\section*{Will silicon stay poisoned after a nitrogen pulse?}

A silicon target is sputtered at constant O$_2$ flow $Q_1$ and starts bare. A pulse of N$_2$ covers it with nitride, and then the N$_2$ is removed. \textbf{Question:} how does the final state respond if the O$_2$ flow, the pumping speed, the ion current or the pulse length is changed?

\subsection*{1. Count the covered sites}

Let $\theta$ be the fraction of target sites covered by compound, oxide plus nitride, and $\theta_c$ the same fraction on the collecting surfaces. The model rests on these premises:
\begin{itemize}
\item Pressure and coverages are uniform on each surface, and the gas adjusts instantly. No N$_2$ remains after the pulse.
\item One O$_2$ molecule converts one bare Si site. Covered sites take up no O$_2$.
\item Oxide and nitride have the same sputtering yield $Y_c$, leave as intact compound and expose bare Si. Bare Si has yield $Y_m$.
\item All sputtered material lands on the collector. Arriving Si turns a covered site bare; arriving compound covers a bare one.
\end{itemize}

\textbf{Pause.} Once the N$_2$ is gone, must we track oxide and nitride separately?

No. Both are removed at the same rate and both block O$_2$ uptake, so the totals suffice. Let $j$ be the ion flux, $A_t$ and $A_c$ the target and collector areas, $f$ the O$_2$ flux to a surface and $\alpha$ its sticking probability on bare Si. Define
\begin{equation}
u=\frac{\alpha f}{jY_c},\quad r=\frac{A_t}{A_c},\quad y=\frac{Y_m}{Y_c},\quad q=\frac{Q_1}{jY_cA_t}.
\end{equation}
With time in units of (sites per area)$/(jY_c)$, the same site density on both surfaces gives
\begin{align}
\dot\theta&=u(1-\theta)-\theta,\\
\dot\theta_c&=(u+r\theta)(1-\theta_c)-ry(1-\theta)\theta_c .
\end{align}
The O$_2$ supplied is pumped away or taken up by bare sites:
\begin{equation}
q=u\left[\sigma+(1-\theta)+\frac{1-\theta_c}{r}\right],\qquad
\sigma=\frac{S\sqrt{2\pi Mk_BT}}{\alpha k_BT A_t},
\end{equation}
where $S$ is the pumping speed (volume per time), $M$ the mass of O$_2$ and $T$ the gas temperature.

\subsection*{2. Find the folds}

Setting both rates to zero gives $\theta=u/(1+u)$ and
\begin{equation}
1-\theta_c=\frac{ry}{ry+u(1+u+r)} .
\end{equation}
Both coverages rise with $u$. Insertion into the gas balance gives the hysteresis curve of O$_2$ alone:
\begin{equation}
q(u)=\sigma u+\frac{u}{1+u}+\frac{yu}{ry+u(1+u+r)} .
\end{equation}
Its folds satisfy
\begin{equation}
\sigma+\frac{1}{(1+u)^2}+\frac{y(ry-u^2)}{[ry+u(1+u+r)]^2}=0 .
\end{equation}

Take a model target with assumed values $A_t=$ 0.02 m$^2$, $A_c=$ 0.4 m$^2$, $Y_m=$ 0.5, $Y_c=$ 0.05, $\alpha=$ 0.5, $S=$ 0.1 m$^3$/s and ion current density 100 A/m$^2$ of singly charged ions. The given conditions are $T=$ 300 K, $M=$ 32 amu and $Q_1=$ 2.2 × 10¹⁸ molecules per second, so $q=$ 3.52.

Cleared of denominators, the fold condition is a polynomial whose coefficients change sign twice. By Descartes' rule it has at most two positive roots. The calculation finds two: an upper fold at $q_U=$ 4.56 and a lower fold at $q_L=$ 2.70. In flow units these are 2.84 × 10¹⁸ and 1.68 × 10¹⁸ molecules per second. Between them lie three steady states: metal, middle and poisoned, in order of rising coverage.

\subsection*{3. Decide where the target goes}

\textbf{Pause.} Two of these states can hold the target. Which one does a fully covered target reach?

From the gas balance,
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{u^2}{q}>0,\qquad
\frac{\partial u}{\partial\theta_c}=\frac{u^2}{qr}>0 .
\end{equation}
More coverage on either surface therefore never lowers the rate of covering on the other. For such a system the M\"uller--Kamke comparison theorem says that ordered starting states stay ordered, and that a solution whose two rates are initially zero or negative never rises.

At $\theta=\theta_c=1$ the rates are $-1$ and $0$. The coverages then fall without crossing any steady state and settle at the highest one. A start between the poisoned state and full coverage is squeezed to the same end. Call a pulse \emph{full} if it leaves both surfaces covered at least as much as in the highest steady state. Then:
\begin{itemize}
\item For $q_L<q<q_U$, a full pulse traps the target in the poisoned state.
\item For $q<q_L$, the single steady state is metallic, and the target returns to it.
\item For $q>q_U$, the single steady state is poisoned, with or without a pulse.
\end{itemize}
Here $q_L<q<q_U$, so the target is trapped. Its nitride is replaced by oxide, and $\theta$ settles at 0.960.

\subsection*{4. Change one condition at a time}

Each change below is made from the start of the run and starts from the reference conditions.

\textbf{Less O$_2$.} Multiply $Q_1$ by 0.7. Predict first: do the folds move?

They do not, because $q(u)$ contains no supplied flow. The operating point moves down instead. Release needs a cut of more than 23.5\%, and this cut is larger. The target returns to metal.

\textbf{Faster pumping.} Double $S$, then triple it. Which way does the lower fold move?

The term $\sigma u$ grows, so the whole curve rises. More O$_2$ is needed to sustain poisoning, and release becomes easier. The size can be bounded before solving anything: the new minimum cannot exceed the new curve at the old fold position $u_L$. Doubling therefore gives
\begin{equation}
q_L'\le q_L+\sigma u_L .
\end{equation}
The right side is 3.49, still below $q$, so doubling leaves the target trapped. For tripling the bound is 4.29, above $q$, and decides nothing. The fold condition must be solved; it gives 3.80, above $q$. Tripling releases the target.

The scaled O$_2$ flux $u$ runs along the horizontal axis of the plot, which shows $q(u)$ for the three pumping speeds at fixed $r=$ 0.05 and $y=$ 10. Steady states lie where a curve meets the horizontal line at the supplied $q=$ 3.52. The line cuts the reference and doubled curves three times, but passes below the minimum of the tripled curve and meets it only once, on the metal side.

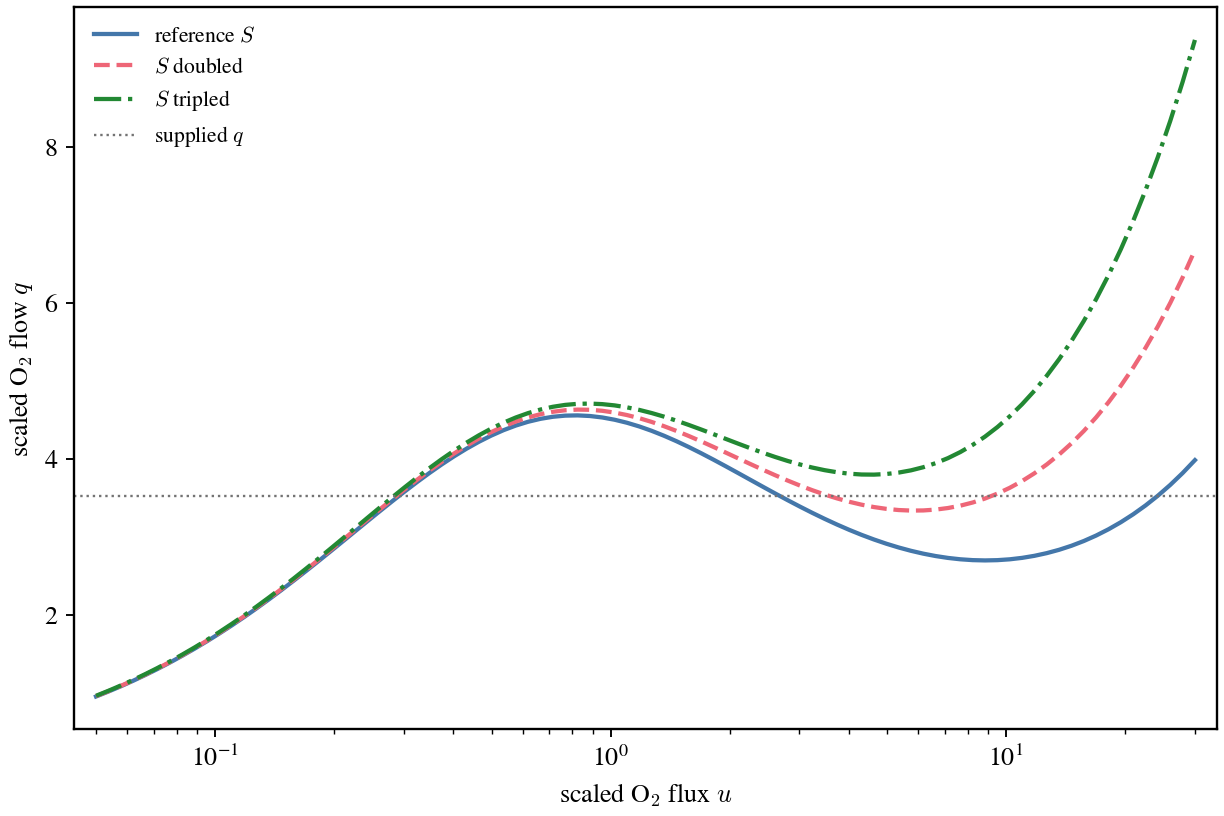

\textbf{More ion current.} Multiply $j$ by 1.5. Does this favour metal or compound?

Sputtering removes compound faster and supplies more fresh Si to take up O$_2$, so it favours metal. The size follows from scaling: $\sigma$, $r$ and $y$ do not contain $j$, so both fold flows grow in proportion to $j$. Release needs a factor above 1.31. The chosen factor exceeds it.

\textbf{A shorter pulse.} Keep the reference conditions, but stop the N$_2$ when $\theta=$ 0.6 and $\theta_c=$ 0.85. The flow still lies between the folds. Is the target trapped?

Compute the rates at shut-off: $\dot\theta=$ −0.196 and $\dot\theta_c=$ −0.0140. Both are negative, so neither coverage can rise again. The middle state has $\theta=$ 0.728, above the starting value, so the metal state is the one steady state within reach. The target returns to metal: trapping needs a suitable flow and also enough coverage when the pulse ends.

\subsection*{5. Check your predictions}

\begin{center}
\begin{tabular}{lccccl}
Change & $q$ & $q_L$ & $q_U$ & final $\theta$ & result\\ \hline
none & 3.52 & 2.70 & 4.56 & 0.960 & trapped\\
$Q_1\times$ 0.7 & 2.47 & 2.70 & 4.56 & 0.139 & metal\\
$S$ doubled & 3.52 & 3.34 & 4.63 & 0.902 & trapped\\
$S$ tripled & 3.52 & 3.80 & 4.71 & 0.221 & metal\\
$j\times$ 1.5 & 2.35 & 2.70 & 4.56 & 0.130 & metal\\
short pulse & 3.52 & 2.70 & 4.56 & 0.226 & metal
\end{tabular}
\end{center}

The first five rows are for a full pulse. Less O$_2$ lowers $q$, and so does more ion current; faster pumping raises $q_L$. All three release the target by the same crossing, $q<q_L$. The short pulse releases it without that crossing, because at shut-off neither coverage can rise again and $\theta$ is already below its value in the middle state.